# How do I derive transmission, reflection and critical coupling for an empty two-port cavity?

I am modelling a Si₃N₄ microring between two bus waveguides, and I vary the coupling to the input bus while everything else stays fixed. The mode decays into the input bus at a rate $\kappa_1$, into the second bus at a rate $\kappa_2$, and by internal loss at a rate $\kappa_0$. I would like to derive the "critical coupling" or "impedance matching" condition from a Hamiltonian, with the signs and factors of 2 accounted for.

1. What are the transmission and reflection amplitudes, and how many photons does a laser of power $P$ put into the cavity?
2. How can a coupler that transfers a small fraction of the power per pass remove all the light from the bus, and why does still more coupling bring the light back?
3. What does "reflection" mean for a ring, and how do I tell an undercoupled ring from an overcoupled one when their dips have the same depth?

---

## Answer

The amplitudes follow from two operator relations: an equation of motion for the cavity field, and a boundary condition that connects the incoming and outgoing fields of each channel. Sections 1 to 5 derive these and answer your first question. Sections 6 to 8 answer the other two, and section 9 scans a model ring from undercoupling to overcoupling.

### 1. Conventions and premises

I write $\tau$ for time and keep $t$ for the transmission amplitude. Fields oscillate as $e^{-i\omega\tau}$. The cavity has angular frequency $\omega_c$ and the laser $\omega_L$. Each $\kappa_j$ is a decay rate of energy, in $\mathrm{s^{-1}}$. The abbreviations are

$$\Delta=\omega_L-\omega_c,\qquad \kappa=\kappa_1+\kappa_2+\kappa_0,\qquad \kappa'=\kappa_2+\kappa_0,\qquad z=\frac{\kappa}{2}-i\Delta .$$

Thus $\kappa'$ is the rate of all decay that does not lead back into the input channel. I take $\kappa_1>0$ and $\kappa'>0$.

**Premise 1: one linear mode.** The cavity is a single bosonic mode with $[a,a^\dagger]=1$. It contains no emitter, and neither $\omega_c$ nor the rates depend on the photon number.

**Premise 2: three independent channels.** Channel $j=1$ is the input guide, $j=2$ is the output guide, and $j=0$ represents internal loss. Each is a continuum of bosonic modes with

$$[b_j(\omega),b_k^\dagger(\omega')]=\delta_{jk}\,\delta(\omega-\omega').$$

The channel operators commute with $a$ and $a^\dagger$ at equal times, and the channels have no direct coupling to one another.

**Premise 3: rotating-wave coupling.** The interaction is bilinear and conserves the total number of photons.

**Premise 4: flat continua (Markov limit).** The channel frequencies run over the whole real axis. The coupling to channel $j$ is $\sqrt{\kappa_j/2\pi}\,f(\omega)$, where $f>0$ and

$$f(\omega)^2=\frac{\Lambda^2}{\Lambda^2+(\omega-\omega_c)^2},$$

and the bandwidth $\Lambda$ is taken to infinity, so that $f\to1$. Keeping $\Lambda$ finite until the integrals are done fixes the factor $1/2$ in the damping term.

**Premise 5: coherent drive.** At $\tau=0$ the cavity and channels 2 and 0 are in vacuum. Channel 1 is in a coherent state that describes a wave of frequency $\omega_L$ and power $P$, arriving at the cavity from $\tau=0$ onwards.

Premises 1 to 4 give the Hamiltonian

$$\frac{H}{\hbar}=\omega_c a^\dagger a+\sum_j\int d\omega\,\omega\,b_j^\dagger b_j+i\sum_j\sqrt{\frac{\kappa_j}{2\pi}}\int d\omega\,f(\omega)\left(b_j^\dagger a-a^\dagger b_j\right).\tag{1}$$

The factor $i$ and the positive square roots are a phase convention for the operators $b_j$. Replacing $b_2$ by $-b_2$ would reverse the sign of the transmission amplitude and leave every power unchanged.

### 2. Eliminating the channels

The Heisenberg equation $\dot O=(i/\hbar)[H,O]$, with $[a^\dagger,a]=-1$ and the corresponding commutator for the channels, gives

$$\dot b_j(\omega)=-i\omega\,b_j(\omega)+\sqrt{\frac{\kappa_j}{2\pi}}\,f(\omega)\,a,\tag{2}$$

$$\dot a=-i\omega_c a-\sum_j\sqrt{\kappa_j}\,B_j,\qquad B_j(\tau)=\frac{1}{\sqrt{2\pi}}\int d\omega\,f(\omega)\,b_j(\omega,\tau).\tag{3}$$

Here $B_j$ is the field of channel $j$ at the cavity. Equation (2) is linear and of first order, so the integrating factor $e^{i\omega\tau}$ solves it:

$$b_j(\omega,\tau)=e^{-i\omega\tau}b_j(\omega,0)+\sqrt{\frac{\kappa_j}{2\pi}}\,f(\omega)\int_0^\tau d\tau'\,e^{-i\omega(\tau-\tau')}a(\tau').$$

The first term is the freely propagating initial field, and the second is the field radiated by the cavity. Inserting both into $B_j$ and doing the frequency integral first gives

$$B_j(\tau)=\frac{1}{\sqrt{2\pi}}\int d\omega\,f\,e^{-i\omega\tau}b_j(\omega,0)+\sqrt{\kappa_j}\int_0^\tau d\tau'\,G(\tau-\tau')\,a(\tau').$$

The memory kernel is the Fourier transform of a Lorentzian:

$$G(u)=\frac{1}{2\pi}\int d\omega\,f^2e^{-i\omega u}=\frac{\Lambda}{2}\,e^{-\Lambda|u|}\,e^{-i\omega_c u}.$$

As $\Lambda\to\infty$ the kernel concentrates at $u=0$, so $a(\tau')$ can be replaced by $a(\tau)$ under the integral. The range $\tau'<\tau$ covers one side of the peak, whose weight is

$$\int_0^\infty\frac{\Lambda}{2}e^{-\Lambda u}\,du=\frac12 .$$

For $\tau>0$ the limit is therefore

$$B_j=b_j^{\rm in}+\frac{\sqrt{\kappa_j}}{2}\,a,\qquad b_j^{\rm in}(\tau)=\frac{1}{\sqrt{2\pi}}\int d\omega\,e^{-i\omega\tau}\,b_j(\omega,0).\tag{4}$$

Substituting (4) into (3) gives the quantum Langevin equation,

$$\dot a=-\left(i\omega_c+\frac{\kappa}{2}\right)a-\sum_j\sqrt{\kappa_j}\;b_j^{\rm in}.\tag{5}$$

Each channel contributes $\kappa_j/2$ to the damping of the amplitude, which is why the three rates add.

The commutator of Premise 2 implies

$$[b_j^{\rm in}(\tau),b_k^{{\rm in}\dagger}(\tau')]=\delta_{jk}\,\delta(\tau-\tau').$$

By Parseval's theorem, the integral of $b_j^{{\rm in}\dagger}b_j^{\rm in}$ over all times equals the initial number of photons in channel $j$. The operator $b_j^{{\rm in}\dagger}b_j^{\rm in}$ is thus the incoming photon flux, in photons per second.

### 3. The input–output relation

Equation (2) can also be integrated backwards from a final time $\tau_f$, chosen later than all times of interest:

$$b_j(\omega,\tau)=e^{-i\omega(\tau-\tau_f)}b_j(\omega,\tau_f)-\sqrt{\frac{\kappa_j}{2\pi}}\,f(\omega)\int_\tau^{\tau_f}d\tau'\,e^{-i\omega(\tau-\tau')}a(\tau').$$

The minus sign comes from reversing the limits of the integral. The range $\tau'>\tau$ now covers the other side of the peak of $G$, again with weight $1/2$. Hence

$$B_j=b_j^{\rm out}-\frac{\sqrt{\kappa_j}}{2}\,a,\qquad b_j^{\rm out}(\tau)=\frac{1}{\sqrt{2\pi}}\int d\omega\,e^{-i\omega(\tau-\tau_f)}\,b_j(\omega,\tau_f).\tag{6}$$

The field $b_j^{\rm out}$ is built from the channel operators after the interaction, so $b_j^{{\rm out}\dagger}b_j^{\rm out}$ is the outgoing flux. Equations (4) and (6) are two expressions for the same operator $B_j$. Equating them gives

$$b_j^{\rm out}=b_j^{\rm in}+\sqrt{\kappa_j}\,a.\tag{7}$$

The outgoing field is the sum of the incoming field and the field emitted by the cavity.

The relative sign of (5) and (7) is the one that conserves photons. From (5),

$$\frac{d}{d\tau}a^\dagger a=-\kappa\,a^\dagger a-\sum_j\sqrt{\kappa_j}\left(a^\dagger b_j^{\rm in}+b_j^{{\rm in}\dagger}a\right).$$

Multiplying (7) by its adjoint and summing over $j$ produces the same terms with the opposite sign, so

$$\frac{d}{d\tau}a^\dagger a=\sum_j\left(b_j^{{\rm in}\dagger}b_j^{\rm in}-b_j^{{\rm out}\dagger}b_j^{\rm out}\right).$$

### 4. The field in the cavity

The solution of (5) is

$$a(\tau)=e^{-(i\omega_c+\kappa/2)\tau}a(0)-\sum_j\sqrt{\kappa_j}\int_0^\tau d\tau'\,e^{-(i\omega_c+\kappa/2)(\tau-\tau')}\,b_j^{\rm in}(\tau').\tag{8}$$

With all inputs in vacuum, an initial photon number decays as $e^{-\kappa\tau}$, which confirms that $\kappa$ is the decay rate of energy. Equation (8) also preserves the commutator:

$$[a(\tau),a^\dagger(\tau)]=e^{-\kappa\tau}+\sum_j\kappa_j\int_0^\tau e^{-\kappa(\tau-\tau')}d\tau'=1 .$$

All three channels are needed in this sum, including the two that carry no incoming light.

Let $|\psi\rangle$ be the initial state of Premise 5. A coherent state of channel 1 is an eigenstate of every $b_1(\omega,0)$, and therefore of their linear combination $b_1^{\rm in}(\tau)$. The vacuum is annihilated by the corresponding operators. For $0<\tau<\tau_f$,

$$b_1^{\rm in}(\tau)|\psi\rangle=\beta e^{-i\omega_L\tau}|\psi\rangle,\qquad b_2^{\rm in}|\psi\rangle=b_0^{\rm in}|\psi\rangle=a(0)|\psi\rangle=0 .$$

Each laser photon carries the energy $\hbar\omega_L$, so the incoming flux is

$$\Phi=|\beta|^2=\frac{P}{\hbar\omega_L}.$$

Apply (8) to $|\psi\rangle$ and substitute $u=\tau-\tau'$. The exponent under the integral becomes $-i\omega_L\tau-zu$, so

$$a(\tau)|\psi\rangle=\alpha(\tau)\,e^{-i\omega_L\tau}|\psi\rangle,$$

$$\alpha(\tau)=-\sqrt{\kappa_1}\,\beta\int_0^\tau e^{-zu}\,du=-\frac{\sqrt{\kappa_1}\,\beta}{z}\left(1-e^{-z\tau}\right).\tag{9}$$

The state is an eigenstate of $a(\tau)$ at every time, which means that the cavity field is coherent. Its mean photon number is $n=\langle a^\dagger a\rangle=|\alpha|^2$, and the vacuum inputs add nothing to it.

The transient in (9) has modulus $e^{-\kappa\tau/2}$. For $\kappa\tau\gg1$ the amplitude reaches the steady value $\alpha=-\sqrt{\kappa_1}\,\beta/z$. Since $|z|^2=\kappa^2/4+\Delta^2$, the steady photon number is

$$\boxed{\,n(\Delta)=\frac{\kappa_1}{\kappa^2/4+\Delta^2}\,\frac{P}{\hbar\omega_L}\,}\tag{10}$$

### 5. Transmission and reflection

By (7) and (9), $|\psi\rangle$ is also an eigenstate of each output field. With the factor $e^{-i\omega_L\tau}$ removed, the eigenvalues are $\beta+\sqrt{\kappa_1}\,\alpha$ in channel 1, $\sqrt{\kappa_2}\,\alpha$ in channel 2 and $\sqrt{\kappa_0}\,\alpha$ in the loss channel. The outgoing fluxes are their squared moduli.

Define $r$ as the steady outgoing amplitude in channel 1 divided by $\beta$, and $t$ as the same ratio for channel 2. Inserting the steady value of $\alpha$ gives

$$\boxed{\,r(\Delta)=1-\frac{\kappa_1}{\kappa/2-i\Delta},\qquad t(\Delta)=-\frac{\sqrt{\kappa_1\kappa_2}}{\kappa/2-i\Delta}\,}\tag{11}$$

Equations (10) and (11) hold under Premises 1 to 5, once the transient has decayed.

For the reflected power use $z+z^*=\kappa$, which gives

$$|z-\kappa_1|^2=|z|^2-\kappa_1\kappa+\kappa_1^2=|z|^2-\kappa_1\kappa'.$$

The reflected, transmitted and lost fractions of the power, $R=|r|^2$, $T=|t|^2$ and $A=\kappa_0n/\Phi$, are then

$$R=1-\frac{\kappa_1\kappa'}{\kappa^2/4+\Delta^2},\qquad T=\frac{\kappa_1\kappa_2}{\kappa^2/4+\Delta^2},\qquad A=\frac{\kappa_1\kappa_0}{\kappa^2/4+\Delta^2}.\tag{12}$$

Because $\kappa'=\kappa_2+\kappa_0$, they satisfy $R+T+A=1$.

The functions $1-R$, $T$, $A$ and $n$ share one Lorentzian denominator. They peak at $\Delta=0$ and fall to half their peak values at $\Delta=\pm\kappa/2$. The full width at half maximum is thus $\kappa$ in angular frequency, or $\kappa/2\pi$ in hertz, and the loaded quality factor is $Q=\omega_c/\kappa$. The peak transmission is

$$\boxed{\,T(0)=\frac{4\kappa_1\kappa_2}{\kappa^2}\,}\tag{13}$$

Driving channel $k$ in place of channel 1 and repeating the same steps gives the scattering matrix

$$S_{jk}=\delta_{jk}-\frac{\sqrt{\kappa_j\kappa_k}}{z}.$$

With the column vector $v_j=\sqrt{\kappa_j}$, for which $v^{\mathsf T}v=\kappa$, this reads $S=\mathbb 1-vv^{\mathsf T}/z$. It is unitary, because

$$S^\dagger S=\mathbb 1-\frac{z+z^*-\kappa}{|z|^2}\,vv^{\mathsf T}=\mathbb 1 .$$

It is also symmetric, so the transmission is the same in both directions even when $\kappa_1\ne\kappa_2$.

### 6. Impedance matching

Put $r$ over a common denominator:

$$r=\frac{\kappa'-\kappa_1-2i\Delta}{\kappa'+\kappa_1-2i\Delta}.$$

Define the normalised impedance $\zeta$ of the cavity, as seen from channel 1, by $r=(\zeta-1)/(\zeta+1)$. Solving for $\zeta$ gives

$$\zeta=\frac{1+r}{1-r}=\frac{\kappa'-2i\Delta}{\kappa_1}.$$

The reflection vanishes at $\zeta=1$, which is the meaning of an impedance match. The imaginary and real parts of this equation are two separate conditions:

$$\boxed{\,r=0\iff\Delta=0\ \text{ and }\ \kappa_1=\kappa_2+\kappa_0\,}\tag{14}$$

This is critical coupling. The rates $\kappa_2$ and $\kappa_0$ enter $r$ through their sum, so the input guide does not distinguish useful output from internal loss.

The time dependence shows how the light disappears. On resonance, (7) and (9) give the outgoing amplitude in channel 1, divided by $\beta$, as

$$r_{\rm on}(\tau)=1-\frac{2\kappa_1}{\kappa}\left(1-e^{-\kappa\tau/2}\right).\tag{15}$$

At $\tau=0$ the cavity is empty and all the light stays in channel 1. As the cavity fills, it emits a wave of opposite sign to the incident one, with a relative amplitude that grows to $2\kappa_1/\kappa$. At critical coupling this ratio is 1, so $r_{\rm on}=e^{-\kappa\tau/2}$ and the two waves cancel in the steady state. For $\kappa_1<\kappa'$ the emitted wave is too weak to cancel the incident wave. For $\kappa_1>\kappa'$ it is the stronger of the two, and light reappears with the opposite sign.

To describe your scan, hold $\kappa_2$ and $\kappa_0$ fixed and define $x=\kappa_1/\kappa'$. The cavity is undercoupled for $x<1$ and overcoupled for $x>1$. With $\kappa=(1+x)\kappa'$, the resonant values become

$$r(0)=\frac{1-x}{1+x},\qquad T(0)=\frac{\kappa_2}{\kappa'}\,\frac{4x}{(1+x)^2},\qquad n(0)=\frac{\Phi}{\kappa'}\,\frac{4x}{(1+x)^2}.\tag{16}$$

The common factor obeys

$$\frac{4x}{(1+x)^2}=1-\left(\frac{1-x}{1+x}\right)^2\le1,$$

with equality at $x=1$. The coupling that removes the reflection therefore also maximises the transmission and the photon number:

$$T_{\max}=\frac{\kappa_2}{\kappa_2+\kappa_0},\qquad n_{\max}=\frac{P}{\hbar\omega_L\,(\kappa_2+\kappa_0)}.\tag{17}$$

The maximum arises because $\kappa_1$ appears twice in $n(0)=4\kappa_1\Phi/\kappa^2$. It feeds the cavity through the numerator and damps it through the denominator, and for large $\kappa_1$ the photon number falls as $4\Phi/\kappa_1$.

Two consequences follow for a cavity with internal loss. First, equal couplers do not match it: $\kappa_1=\kappa_2$ gives $r(0)=\kappa_0/\kappa>0$, so it is undercoupled from either side. Second, it cannot be matched from both sides at once, since $\kappa_1=\kappa_2+\kappa_0$ and $\kappa_2=\kappa_1+\kappa_0$ together require $\kappa_0=0$. By (16), complete transmission requires both $\kappa_0=0$ and $\kappa_1=\kappa_2$.

### 7. Telling undercoupling from overcoupling

The function $R(\Delta)$ in (12) is unchanged when $\kappa_1$ and $\kappa'$ are interchanged. Its width gives $\kappa_1+\kappa'=\kappa$, and its minimum gives $|\kappa_1-\kappa'|=\kappa\sqrt{R(0)}$. The two rates are therefore

$$\frac{\kappa}{2}\left(1\pm\sqrt{R(0)}\right),$$

and a single reflected power spectrum does not say which of them is $\kappa_1$.

The phase of $r$ decides. Write $1/z=(1+z^*/z)/\kappa$ and $z^*/z=e^{2i\theta}$, with $\theta=\arctan(2\Delta/\kappa)$. Then

$$r=\frac{\kappa'}{\kappa}-\frac{\kappa_1}{\kappa}\,e^{2i\theta}.\tag{18}$$

As $\Delta$ runs from $-\infty$ to $+\infty$, the angle $2\theta$ runs from $-\pi$ to $\pi$. The amplitude $r$ goes once anticlockwise round a circle with centre $\kappa'/\kappa$ and radius $\kappa_1/\kappa$, starting and ending at $r=1$.

- For $\kappa_1<\kappa'$ the origin lies outside the circle, and the net change of phase is zero.
- For $\kappa_1=\kappa'$ the circle passes through the origin, and the phase jumps by $\pi$ at resonance.
- For $\kappa_1>\kappa'$ the circle encloses the origin, and the phase advances by $2\pi$.

The switch-on transient decides the same question without a phase measurement. The amplitude (15) falls monotonically from 1 to $r(0)$. In an undercoupled cavity it stays positive. In an overcoupled cavity it passes through zero when $e^{-\kappa\tau/2}=(\kappa_1-\kappa')/2\kappa_1$, that is, at

$$\tau_*=\frac{2}{\kappa}\ln\frac{2\kappa_1}{\kappa_1-\kappa'}.\tag{19}$$

The outgoing power then drops to zero and recovers to $R(0)P$.

### 8. Translating to a ring

For the ring I assume no backscattering, so that the laser excites one direction of circulation. That wave couples back into the input bus in the forward direction. The output of channel 1 is therefore the **through port**, with amplitude $r$, and the output of channel 2 is the **drop port**, with amplitude $t$.

To connect the rates to the geometry, take a ring of circumference $L$, group index $n_g$ and uniform power attenuation coefficient $\gamma$. Its round-trip time is $\tau_R=n_gL/c$. Take the round-trip phase to be linear in the detuning, $2\pi m+\Delta\tau_R$ with integer $m$. The two couplers are lossless, point-like and diametrically opposite. Coupler $j$ transfers a power fraction $K_j$, with amplitude $i\sqrt{K_j}$ for crossing and $s_j=\sqrt{1-K_j}$ for staying in the same guide. Propagation loss multiplies the amplitude by $s_0=e^{-\gamma L/2}$ per round trip.

Define the three rates by $s_j=e^{-\kappa_j\tau_R/2}$, which gives

$$\kappa_{1,2}=-\frac{\ln(1-K_{1,2})}{\tau_R},\qquad \kappa_0=\frac{\gamma c}{n_g}.\tag{20}$$

For unit input amplitude, let $E$ be the ring field just after coupler 1 and $E'$ the field that returns to it. In the steady state,

$$E=i\sqrt{K_1}+s_1E',\qquad E'=s_2s_0\,e^{i\Delta\tau_R}E .$$

Since $s_1s_2s_0\,e^{i\Delta\tau_R}=e^{-z\tau_R}$, the solution is $E=i\sqrt{K_1}/(1-e^{-z\tau_R})$.

The through amplitude is $s_1+i\sqrt{K_1}\,E'$. Use $s_1^2+K_1=1$, and then multiply numerator and denominator by $e^{z\tau_R/2}$:

$$r_{\rm ring}=\frac{s_1-s_2s_0\,e^{i\Delta\tau_R}}{1-e^{-z\tau_R}}=\frac{\sinh[(z-\kappa_1)\tau_R/2]}{\sinh(z\tau_R/2)}.\tag{21}$$

The drop amplitude is $i\sqrt{K_2s_0}\,e^{i\Delta\tau_R/2}E$, where the sign $(-1)^m$ from half a round trip is absorbed into the phase reference of the drop port. With $K_j=2s_j\sinh(\kappa_j\tau_R/2)$ it becomes

$$t_{\rm ring}=-\frac{\sqrt{\sinh(\kappa_1\tau_R/2)\,\sinh(\kappa_2\tau_R/2)}}{\sinh(z\tau_R/2)}.\tag{22}$$

In the limit $\kappa\tau_R\to0$ and $\Delta\tau_R\to0$, each hyperbolic sine can be replaced by its argument. Equations (21) and (22) then reduce to (11), signs included. The single-mode description thus applies to this ring when the linewidth $\kappa/2\pi$ and the detuning $|\Delta|/2\pi$ are small compared with the free spectral range $1/\tau_R$.

On resonance, (21) vanishes at $s_1=s_2s_0$, which by (20) is again $\kappa_1=\kappa_2+\kappa_0$. At this point $E'=is_1/\sqrt{K_1}$, so the power returning to the coupler is

$$|E'|^2P=\frac{1-K_1}{K_1}\,P.\tag{23}$$

The coupler sends the amplitude $i\sqrt{K_1}\,E'=-s_1$ into the bus, where it cancels the directly passing amplitude $s_1$. This is how a weak coupler darkens the through port: the smaller the matched value of $K_1$, the larger the circulating power on which it acts.

### 9. A model Si₃N₄ ring from undercoupling to overcoupling

Represent the Si₃N₄ ring by a model with these assumed parameters: a radius of 100 µm, a group index of 2, a propagation loss of 0.1 dB/cm, and a drop coupler with $K_2$ = 0.3 %. All results below belong to this model. The laser has a vacuum wavelength of 1550 nm and a power of 0.01 mW in the input bus. The scan changes $K_1$ and leaves $\omega_c$, $\kappa_2$ and $\kappa_0$ fixed, with the laser on resonance.

The round-trip time is 4.19 ps, and the free spectral range is 239 GHz. The coefficient $\gamma$ is $(\ln10)/10$ times the loss in decibels per unit length, or 2.30 m⁻¹. Equation (20) gives $\kappa_0/2\pi$ = 54.9 MHz and $\kappa_2/2\pi$ = 114.1 MHz, so that $\kappa'/2\pi$ = 169.0 MHz. The incident flux $\Phi$ is 7.80 × 10¹³ photons per second.

Equations (10) to (12) and (20) give the following values at $\Delta=0$.

| $x=\kappa_1/\kappa'$ | $K_1$ (%) | $\kappa/2\pi$ (MHz) | $r$ | Through, $R$ | Drop, $T$ | Lost, $A$ | Photons, $n$ |
|---|---|---|---|---|---|---|---|
| 0.1 | 0.0445 | 186 | 0.818 | 0.669 | 0.223 | 0.107 | 2.43 × 10⁴ |
| 0.5 | 0.222 | 254 | 0.333 | 0.111 | 0.600 | 0.289 | 6.53 × 10⁴ |
| 1 | 0.444 | 338 | 0 | 0 | 0.675 | 0.325 | 7.35 × 10⁴ |
| 2 | 0.886 | 507 | -0.333 | 0.111 | 0.600 | 0.289 | 6.53 × 10⁴ |
| 10 | 4.35 | 1859 | -0.818 | 0.669 | 0.223 | 0.107 | 2.43 × 10⁴ |

The last row has the largest linewidth, with $\kappa\tau_R$ = 0.0490. For that row, at the half-width detuning $\Delta=\kappa/2$, the round-trip amplitudes (21) and (22) differ from the single-mode amplitudes (11) by 8.3 × 10⁻⁵ and 2.2 × 10⁻⁵ in modulus, respectively.

The rows with $x$ = 0.5 and $x$ = 2 have the same resonant powers and photon number, because the factor $4x/(1+x)^2$ in (16) is unchanged under $x\to1/x$. They differ in the sign of $r$, and the overcoupled resonance is twice as wide. By (19), the through port of this overcoupled ring passes through darkness 0.870 ns after the laser is switched on, and then recovers to 11.1 % of the input power.

The ring is impedance matched at $K_1$ = 0.444 %, where its loaded quality factor is 5.72 × 10⁵. By (23), the power returning to the input coupler is then 224 times the input power. The ring holds 7.35 × 10⁴ photons on average, the through port is dark, 67.5 % of the power leaves through the drop port, and the remaining 32.5 % is lost inside the ring.

Undercoupled and overcoupled rings at $x$ and $1/x$ have the same resonant powers but opposite through amplitudes, as the plot of $R$, $T$, $A$ and $r$ against $x$ shows for $\Delta=0$, $\kappa_2/2\pi$ = 114.1 MHz and $\kappa_0/2\pi$ = 54.9 MHz. On the logarithmic axis the three power curves are symmetric about $x=1$, where $R$ vanishes and both $T$ and $A$ peak. The amplitude $r$ instead falls steadily from near $+1$ to near $-1$, so the light that returns to the through port beyond critical coupling has the opposite sign.

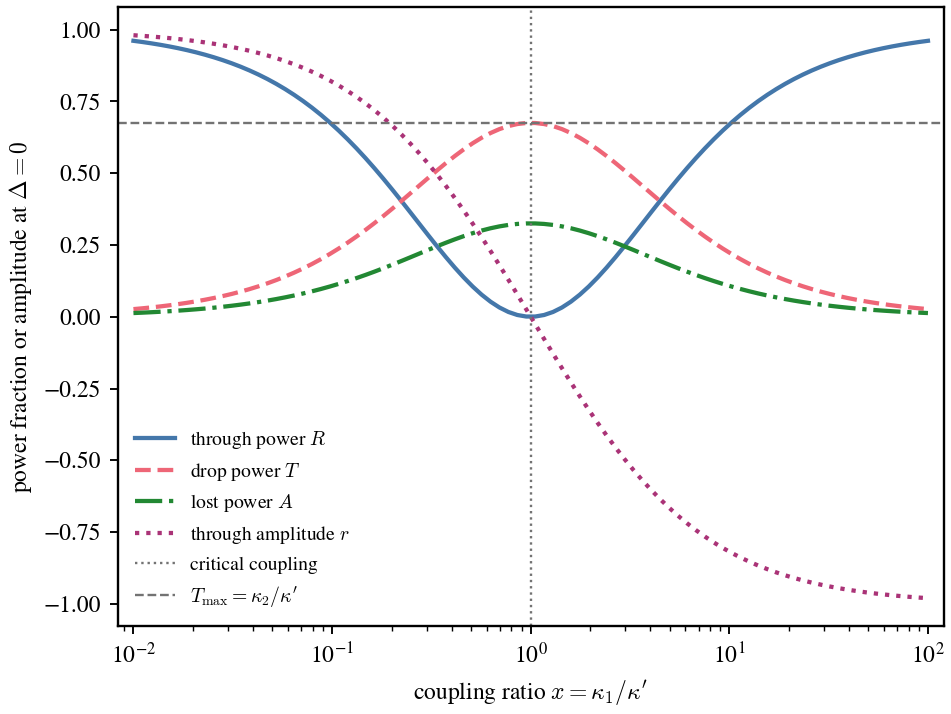

